# Growth per cycle on a seed lattice: a wrong cap subtraction and its repair

**The first attempt below is wrong.** It finds the correct peak in growth per cycle (GPC), then predicts that deposition removes material.

## The model

ZnO grows from oxide seeds on H-terminated Si. The premises are:

- The seeds are points on a square lattice of spacing $a$, and all start growing at cycle zero.
- The flat Si surface between them nucleates nothing.
- Every exposed ZnO surface advances along its normal by an assumed distance $g$ per cycle.

After $n$ cycles the film is a union of hemispheres of radius $R=ng$. Write $x=R/a$. The mean thickness $t$ is the film volume per substrate area. With $n$ treated as continuous, the GPC is $G=dt/dn=g\,dt/dR$.

Give each seed a square cell of side $a$ centred on it. Points in a cell are nearest to that cell's seed, so the film there is one hemisphere clipped by four vertical walls. Until the islands touch at $x=1/2$,

$$t=\frac{2\pi}{3}a x^3,\qquad G=2\pi g x^2. \tag{1}$$

The film closes when the islands reach the cell corners, at $x=1/\sqrt2$.

## The wrong attempt

Between contact and closure, each island crosses each wall by $h=R-a/2$. A spherical cap of height $h$ has volume

$$V_{\rm cap}=\frac{\pi}{3}h^2(3R-h).$$

Four walls suggest removing four caps:

$$a^2t_{\rm w}=\frac{2\pi}{3}R^3-4V_{\rm cap}.\qquad\textbf{(wrong)} \tag{2}$$

Since $dh/dR=1$, we have $dV_{\rm cap}/dR=2\pi Rh$, and therefore

$$G_{\rm w}=\frac{g}{a^2}\left(2\pi R^2-8\pi Rh\right)=2\pi g\,x(2-3x).\qquad\textbf{(wrong)} \tag{3}$$

This joins Eq. (1) at $x=1/2$ with a peak of $\pi g/2$. That agreement tests nothing about the caps, because $h=0$ there.

## The symptom

Equation (3) crosses zero at $x=2/3$, before closure. At closure it gives $\pi(2\sqrt2-3)g$, or −0.539 times the assumed advance $g$. The film would lose volume although every surface moves outward.

A bound makes the check sharper. At horizontal distance $\rho$ from the seed, the film height is $z=\sqrt{R^2-\rho^2}$, which rises at the rate $dz/dn=gR/z\ge g$. The moving island edge has zero height and adds no term, so

$$G=\frac{g}{a^2}\int_{\rm covered}\frac{R}{z}\,dA\;\ge\;g\theta, \tag{4}$$

where the integral runs over the covered part of one cell and $\theta$ is the covered fraction. At closure $\theta=1$, so $G$ must be at least $g$. Equation (3) fails this test.

## The faulty line

The fault is in Eq. (2). $V_{\rm cap}$ is the piece that a wall cuts from a **full sphere**. The cap's axis lies in the substrate plane, so half of the cap is below the Si surface. That half was never part of the hemisphere, yet Eq. (2) subtracts it.

## The mended derivation

Slice the hemisphere parallel to a wall, at distance $u$ from the seed. Each slice is a half disc, so the volume beyond one wall is

$$\int_{a/2}^{R}\frac{\pi}{2}\left(R^2-u^2\right)du=\frac12V_{\rm cap}.$$

Pieces at adjacent walls do not overlap until the island passes the cell corner. For $1/2\le x\le1/\sqrt2$ we may therefore subtract four half caps:

$$t=\frac{1}{a^2}\left(\frac{2\pi}{3}R^3-2V_{\rm cap}\right)=\pi a\left(x^2-\frac23x^3-\frac1{12}\right).$$

Differentiation gives

$$\boxed{G=2\pi g\,\frac Ra\left(1-\frac Ra\right)} \tag{5}$$

At closure $G=\pi(\sqrt2-1)g$, or 1.30 times $g$, which satisfies the bound.

Equation (1) rises up to contact, and Eq. (5) falls after it. Beyond closure, $R/z$ in Eq. (4) decreases toward 1 at each fixed $\rho>0$, so $G$ keeps falling toward its steady value $g$. The maximum is thus **$\pi g/2$ at $R=a/2$**.

On a triangular lattice with nearest-neighbour spacing $a$, the cell is a hexagon of area $\sqrt3a^2/2$. Subtracting six half caps gives

$$G_\triangle=\frac{2\pi}{\sqrt3}\,g\,x(3-4x),\qquad \frac12\le x\le\frac1{\sqrt3}.$$

This also falls from first contact, where it peaks at $\pi g/\sqrt3$.

## Size of the error for ZnO on seeded Si

Take an assumed seed spacing of $a=$ 20 nm and an assumed advance of $g=$ 0.2 nm per cycle. The results below belong to this model.

| Stage | Cycle | Wrong GPC (nm) | Correct GPC (nm) | Wrong $t$ (nm) | Correct $t$ (nm) |
|---|---|---|---|---|---|
| Contact | 50 | 0.314 | 0.314 | 5.24 | 5.24 |
| Merging | 60 | 0.151 | 0.302 | 7.62 | 8.34 |
| Closure | 70.7 | −0.108 | 0.260 | 7.93 | 11.37 |

The wrong GPC turns negative beyond cycle 66.7. Between contact and closure the shortfalls are

$$G-G_{\rm w}=2\pi g\,x(2x-1),\qquad t-t_{\rm w}=\frac{2V_{\rm cap}}{a^2}.$$

At closure the attempt misses 3.44 nm, or 30.2% of the true mean thickness. This percentage is independent of $a$ and $g$.

The plot below follows the correct and the wrong GPC up to closure for $a=$ 20 nm and $g=$ 0.2 nm, together with the lower bound $g\theta$ of Eq. (4). The two results share the rise to the peak at cycle 50 and then separate. The correct GPC stays above the bound, whereas the wrong one drops below it well before turning negative at cycle 66.7.

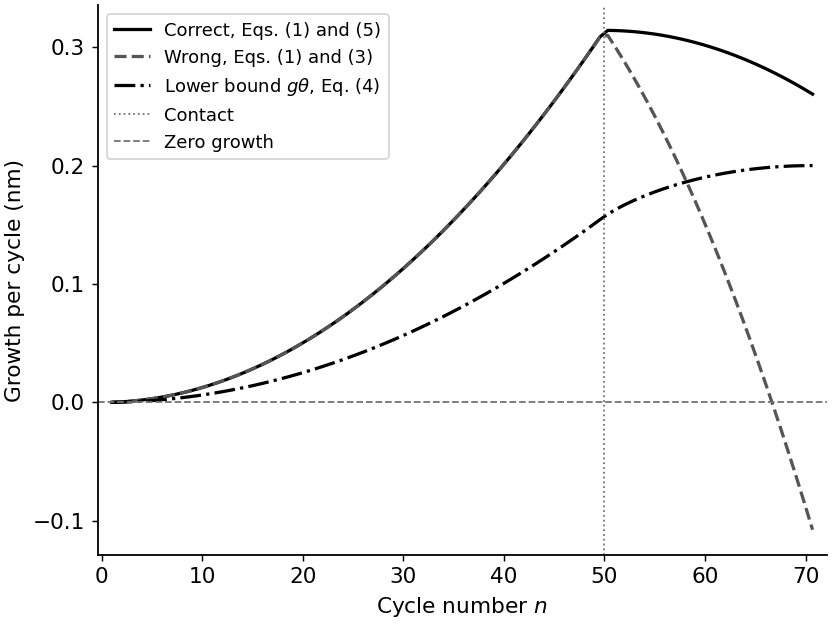

To express the error as a Zn count, assume the film has the density of bulk wurtzite ZnO. The compiled room-temperature lattice constants are $a_0=$ 3.25 Å and $c_0=$ 5.207 Å (arXiv:1206.3780). Two Zn atoms per hexagonal cell give a number density of $4/(\sqrt3a_0^2c_0)$. The model film then holds 4.77 × 10¹⁶ Zn atoms per cm² at closure, whereas the whole-cap subtraction predicts 3.33 × 10¹⁶ per cm².